Spectral multiplexing of colour in a Bayer mosaic: a misplaced carrier and its repair

1. Conventions and setting

The sensor is an unbounded square array of pitch p, with column index m and row index n. Red pixels sit where m and n are both even, blue pixels where both are odd, and green pixels on the remaining sites. The repeating cell is:

row n = 0:  red, green
row n = 1:  green, blue

Let R(m,n), G(m,n) and B(m,n) be the signals that a pixel of each colour would deliver at the site (m,n), after blurring by the lens and averaging over the pixel area. The response is linear and noise-free, and the two green pixels of a cell are identical. The channels are white-balanced, so a grey scene has R = G = B. The raw image keeps one of the three signals at each site:

I = M_R R + M_G G + M_B B.   (1)

Each mask M equals 1 on the sites of its colour and 0 elsewhere. We define one luma signal and two chroma signals:

L = (R + 2G + B)/4,  C₁ = (2G − R − B)/4,  C₂ = (R − B)/4.   (2)

Spatial frequencies (u,v) are in cycles per pixel and belong to the wave exp[2πi(um + vn)]. Since m and n are integers, frequencies are defined modulo 1. Write

a = (−1)ᵐ,  b = (−1)ⁿ.

These are waves of frequency (1/2,0) and (0,1/2), on the frequency axes. Their product ab has the frequency (1/2,1/2), the diagonal corner. Multiplying a signal by one of these three carriers shifts its spectrum by the carrier frequency. Multiplying again shifts it back, because a² = b² = 1.

The decoder uses an ideal low-pass filter, written LP, which passes |u| < w, |v| < w with unit gain and rejects everything else. We require w < 1/4 and take an assumed half-width w = 0.125. The window of a carrier is the square of this size centred on the carrier frequency.

The example is a model phone sensor with p = 1.4 µm, whose Nyquist frequency along an axis is 1/(2p) = 357 cycles/mm. It images a grey sinusoidal grating whose lines run along the columns. The grating frequency is u₀ = 0.45 cycles per pixel, or 321 cycles/mm on the sensor. With mean signal S and modulation μ at the pixel outputs,

R = G = B = S[1 + μ cos(2πu₀m)].   (3)

The question is whether this grating comes out grey.

2. The attempt (wrong: one of its lines is false, and so is its answer)

Introduce the sum P = M_R + M_B and the difference D = M_R − M_B of the red and blue masks. Since M_G = 1 − P, equation (1) becomes

I = (1 − P)G + P(R + B)/2 + D(R − B)/2.   (W1)

Red and blue together fill the checkerboard on which m + n is even, so P = (1 + ab)/2. Inserting this and using (2) gives

I = L − C₁ab + 2C₂D.   (W2)

Red and blue pixels alternate along the diagonals. D is +1 at the origin, has zero mean and changes sign with each diagonal step. The attempt therefore identifies it with the diagonal carrier:

D = ab.   (W3)

The raw image is then

I_wrong = L + (2C₂ − C₁)ab = L + [(3R − 2G − B)/4]ab.   (W4)

According to (W4), all colour information sits at the corner (1/2,1/2), and a decoder takes its colour from the corner window alone. The grating (3) has spectral lines at (0,0) and (±u₀,0). These lie on v = 0 and miss that window whatever the value of u₀.

The point of the corner window nearest the origin is (1/2 − w, 1/2 − w), at a distance √2(1/2 − w). The wrong answer follows: the grating shows no false colour, and a grey grating of any orientation stays grey up to √2(1/2 − w)/p = 379 cycles/mm.

3. The symptom

Apply (W4) to a flat, pure red field, with R = 1 and G = B = 0. The red pixel must read 1 and the other three pixels of the cell must read 0. Instead, (W4) gives 1/4 + (3/4)ab:

Site  |  True reading  |  Reading from (W4)
red  |  1  |  1
green (both)  |  0  |  −1/2
blue  |  0  |  1

The green pixels report a negative amount of light, and the blue pixel reports the full red signal.

For a general flat colour, (W4) gives R on both the red and the blue site, and G − (R − B)/2 on the green sites. The cell then holds two independent numbers, from which three colour values cannot be recovered. The cell defined by (1) holds all three.

Two checks fail to expose the mistake. The mean over a cell of a flat field is L, as it should be. Also, the raw values of any grey scene come out right, because C₂ = 0 removes the term containing D. A test of the raw values needs R ≠ B.

4. The faulty line

Lines (W1) and (W2) are correct. The fault is (W3). A diagonal step from (m,n) to (m + 1, n + 1) reverses both a and b, so it leaves ab unchanged. The corner carrier is +1 on red and blue alike. It distinguishes green from non-green and cannot distinguish red from blue.

The observation that D changes sign with each diagonal step is true, and it locates the carrier when used correctly. D repeats after two pixels in each direction, so its frequencies have u and v equal to 0 or 1/2. A diagonal step multiplies a wave by exp[2πi(u + v)], and a sign change requires

u + v = 1/2 modulo 1.

The frequencies (1/2,0) and (0,1/2) meet this condition. The corner, with u + v = 1, does not.

5. The mended derivation

The factor (1 + a)/2 selects even columns and (1 − a)/2 selects odd columns. The corresponding factors in b select rows. Hence

M_R = (1 + a)(1 + b)/4,
M_B = (1 − a)(1 − b)/4,
M_G = (1 − ab)/2.

In the difference of the first two masks the constant and the product ab cancel:

D = (a + b)/2.   (4)

This is +1 on red, −1 on blue and 0 on green, as required. Substitution in (W2) gives

I = L − C₁ab + C₂(a + b).   (5)

Equation (5) is an identity for any scene, since no smoothness was used. With F denoting the discrete-space Fourier transform, it reads

F[I](u,v) = F[L](u,v) − F[C₁](u − 1/2, v − 1/2) + F[C₂](u − 1/2, v) + F[C₂](u, v − 1/2).

The raw image consists of luma at baseband, the chroma (2G − R − B)/4 at the corner, and two copies of the chroma (R − B)/4, one on each axis. The signs depend on the origin. Moving it by one column, onto a green pixel, replaces a by −a and gives I = L + C₁ab + C₂(b − a), with the same carrier frequencies.

For the pure red field, L = C₂ = 1/4 and C₁ = −1/4. Equation (5) gives (1 + a + b + ab)/4, which is the red mask, so the symptom has gone.

To decode, shift each carrier to baseband, filter, and subtract the remodulated chroma from the raw image. Primes mark estimates, and the two copies of C₂ are given equal weight:

C₁′ = −LP[abI],
C₂′ = (LP[aI] + LP[bI])/2,
L′ = I + C₁′ab − C₂′(a + b).   (6)

Inverting (2) then gives the colours:

R′ = L′ − C₁′ + 2C₂′,  G′ = L′ + C₁′,  B′ = L′ − C₁′ − 2C₂′.   (7)

Suppose the spectra of C₁ and C₂ lie within the passband of LP. Because w < 1/4, the chroma bands do not overlap one another, and inserting (5) in (6) yields

C₁′ = C₁ − LP[abL],
C₂′ = C₂ + (LP[aL] + LP[bL])/2.   (8)

If the luma has no content in the three windows, the decoder recovers the scene. Luma in the corner window is decoded as false green–magenta colour, and luma in an axis window as false red–blue colour.

The axis windows cannot be dropped to avoid this. Flat pure red and flat pure blue have the same L and the same C₁, so a decoder that takes its colour from the corner alone cannot tell them apart.

6. The size of the error

For the grey grating (3), C₁ = C₂ = 0 and I = L. Put δ = 1/2 − u₀. For integer m,

a cos(2πu₀m) = cos(2πδm).

Here δ = 0.050, which is less than w, so this slow wave passes the filter. The products bL and abL lie on v = 1/2 and are rejected. Equations (7) and (8) give

C₁′ = 0,  C₂′ = (Sμ/2) cos(2πδm),

R′ − B′ = 2Sμ cos(2πδm).   (9)

The grey grating acquires red and blue bands with a period of 1/δ = 20 pixels, or 28 µm. The luma estimate from (6) is

L′ = S + (Sμ/2)(a − b) cos(2πδm).

The term in a is the original grating at half its amplitude. The term in b is a spurious pattern of the same amplitude that alternates from row to row.

To find μ, let the grating have a modulation μ_in = 0.8 in the geometrical image. Assume an aberration-free lens with a circular pupil and f-number N = 2, in incoherent light of one assumed wavelength λ = 550 nm for all three channels. Assume also square pixels that collect uniformly over the full pitch, without cross-talk. The transfer factors of the lens and of the pixel are then

H_lens = (2/π)[arccos s − s√(1 − s²)], with s = λNu₀/p ≤ 1,

H_pixel = sin(πu₀)/(πu₀).

In this model s = 0.354, H_lens = 0.559 and H_pixel = 0.699. Thus μ = μ_in H_lens H_pixel = 0.313.

By (9), the false difference R′ − B′ has an amplitude of 62.5 percent of the mean signal, where the attempt predicted zero. At the red pixel at the origin the decoded colour is (R′, G′, B′) = S(1.31, 1, 0.69). Half a band period further along the row, red and blue are interchanged.

The same formulas give the following model values at other grating frequencies. The attempt predicts zero false colour in every row.

u₀ (cycles per pixel)  |  Frequency (cycles/mm)  |  μ  |  Amplitude of (R′ − B′)/S  |  Band period (µm)
0.35  |  250  |  0.424  |  0  |  no bands
0.42  |  300  |  0.345  |  0.690  |  17.5
0.45  |  321  |  0.313  |  0.625  |  28
0.48  |  343  |  0.281  |  0.563  |  70

The first row has δ > w and lies outside the window.

The nearest edge of an axis window is at a distance 1/2 − w from the origin. The frequency below which grey gratings of every orientation stay grey is therefore

f_limit = (1/2 − w)/p = 268 cycles/mm.   (10)

The attempt gave 379 cycles/mm. That is too high by the factor √2, or 41 percent, independently of p and w.

At what frequency does the grey grating (3) turn coloured, and how strongly? The plot shows the amplitude of (R′ − B′)/S and the modulation μ against u₀, for the same lens and sensor with μ_in = 0.8 and w = 0.125. Although μ falls smoothly, the false colour jumps from zero to 2μ at the window edge u₀ = 0.375, or 268 cycles/mm, and follows 2μ up to the Nyquist frequency, while the attempt predicts zero throughout.

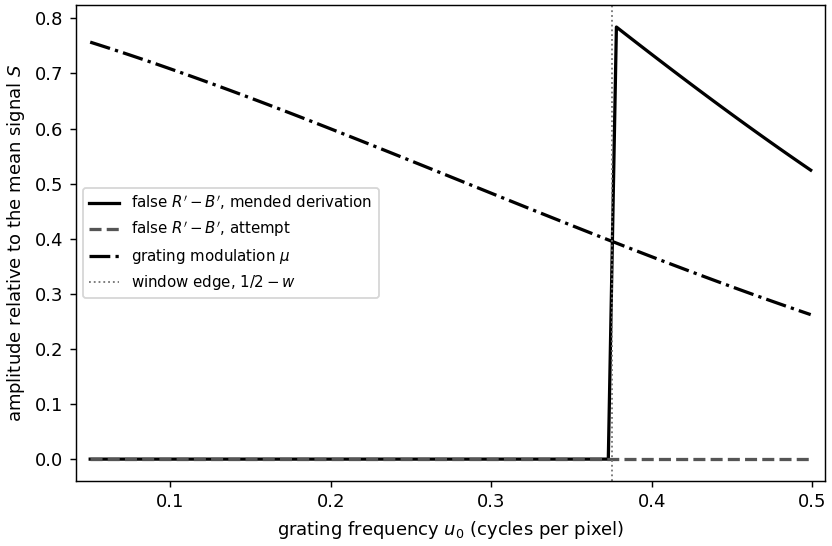

The attempt also picks the wrong orientation as the safe one. Rotate the grating by an angle θ at a fixed frequency of 321 cycles/mm, so that its spectral line moves to (u₀ cos θ, u₀ sin θ). The line stays in an axis window while it is within arcsin(w/u₀) = 16.1 degrees of either axis. Along the diagonal both components equal 0.318, which lies between w and 1/2 − w. The diagonal grating misses all three windows and stays grey, while the gratings aligned with the rows or columns are coloured.

7. What the second copy of the red–blue signal allows

Replace the equal weights in (6) by C₂′ = t LP[aI] + (1 − t) LP[bI], with 0 ≤ t ≤ 1. True chroma within the passband is recovered for any t. The false amplitude of R′ − B′ becomes 4tSμ for the grating with lines along the columns, and 4(1 − t)Sμ for the same grating with lines along the rows. With a fixed t, the larger of the two is at least 2Sμ. A decoder that chooses t = 0 for the first grating and t = 1 for the second removes the false colour from both.

This choice fails when luma occupies both axis windows in the same way. For 0 < ε ≤ 1/2, compare the grey scene

R = G = B = S[1 + ε(a + b) cos(2πδm)]

with the coloured scene

R = S[1 + 2ε cos(2πδm)],  G = S,  B = S[1 − 2ε cos(2πδm)].

The coloured scene has L = S, C₁ = 0 and C₂ = Sε cos(2πδm). By (5), the two scenes produce the same raw image. No decoder working from that image can reproduce both correctly, because the overlap of the luma and chroma bands has removed the distinction between them.